\section*{Captured particles: what if the contacts are not electrically independent?}

Twenty silver particles on a copper pad share a force $F$. Let each of $N$ equal contacts carry $F/N$ and have radius $a$. As a model, both metals have the same resistivity $\rho$, conduction is ohmic, and the interface has no film resistance. The contact is small compared with the particle, and the pad is a half-space. All particle cores sit at one potential $V$, measured from the remote pad.

\subsection*{Where independence enters}

The Holm constriction resistance is $\rho/(4a)$ on each side of a contact, or $\rho/(2a)$ in total. If each voltage drop depends on that contact's own current alone, the $N$ contacts add in parallel:
\begin{equation}
R_0=\frac{\rho}{2Na}.
\end{equation}
The radius follows from the load. For elastic Hertz contacts with particle radius $r$ and reduced modulus $E^*$, $a=[3Fr/(4NE^*)]^{1/3}$, so $R_0\propto N^{-2/3}F^{-1/3}$. For fully plastic contacts of hardness $H$, $\pi a^2H=F/N$, so
\begin{equation}
R_0=\frac{\rho}{2}\sqrt{\frac{\pi H}{NF}}.
\end{equation}
We now drop electrical independence and keep the equal load shares.

\subsection*{The first correction}

The particles are separate conductors, but their currents meet in the pad. At distance $s\gg a$, current $I_j$ crosses a hemisphere of area $2\pi s^2$. Integrating the field inward from infinity gives the potential $\rho I_j/(2\pi s)$. To first order in $a/s$, this potential is constant across a neighbouring contact and adds to its own drop:
\begin{equation}
V=\frac{\rho I_i}{2a}+\frac{\rho}{2\pi}\sum_{j\ne i}\frac{I_j}{s_{ij}}.
\end{equation}
Sum over $i$ and divide by $N$ and by the total current $I$. The currents differ from $I/N$ by terms of first order in $a/s$, so we may set $I_j=I/N$ in the coupling term:
\begin{equation}
R=R_0+\frac{\rho}{2\pi N^2}\sum_{i\ne j}\frac{1}{s_{ij}}.
\end{equation}
The sum counts ordered pairs. For a pattern of pitch $p$, the relative correction is
\begin{equation}
\eta=\frac{R-R_0}{R_0}=\frac{a}{\pi p}\,\sigma,\qquad
\sigma=\frac{1}{N}\sum_{i\ne j}\frac{p}{s_{ij}}.
\end{equation}
The added resistance does not depend on force, whereas $R_0$ falls with force. Pressing harder therefore increases $\eta$.

\subsection*{Size for twenty particles}

Place the particles on a $4\times5$ square grid with an assumed pitch of 10 $\mu$m. Take plastic contacts with an assumed hardness of 1 GPa, an assumed resistivity of 2 × 10⁻⁸ $\Omega\,$m and a total force of 20 mN. The model then gives:

\begin{itemize}
\item contact radius: 0.564 $\mu$m
\item grid sum $\sigma$: 9.77
\item independent-contact resistance $R_0$: 0.886 m$\Omega$
\item added resistance: 0.155 m$\Omega$
\item relative correction $\eta$: 17.5 \%
\end{itemize}

Solving the twenty coupled equations for unequal currents gives an increase of 17.5 \%.

The coupling also changes the slope of a force sweep. With the pattern fixed and the contacts plastic,
\begin{equation}
\frac{d\ln R}{d\ln F}=-\frac{1}{2(1+\eta)}.
\end{equation}
At the stated force the slope has magnitude 0.425, instead of $1/2$. A shallower slope can therefore come from current crowding in the pad, with every contact still fully plastic.

The resistance with and without coupling is plotted against the total force for the twenty-particle grid, with the pitch held at 10 $\mu$m, the hardness at 1 GPa and the resistivity at 2 × 10⁻⁸ $\Omega\,$m. Both curves fall as the force rises, but the vertical gap between them stays at the added resistance of 0.155 m$\Omega$. It therefore becomes a larger fraction of $R_0$ at higher force.

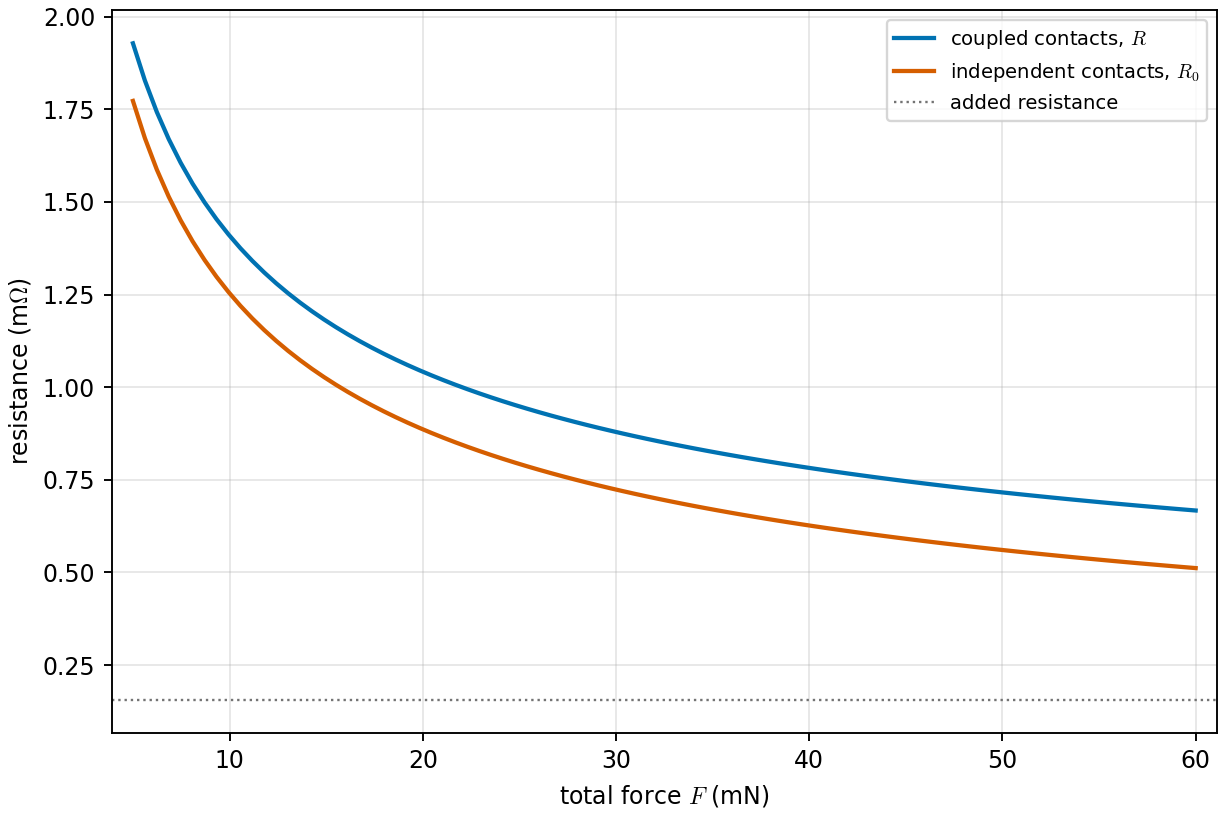

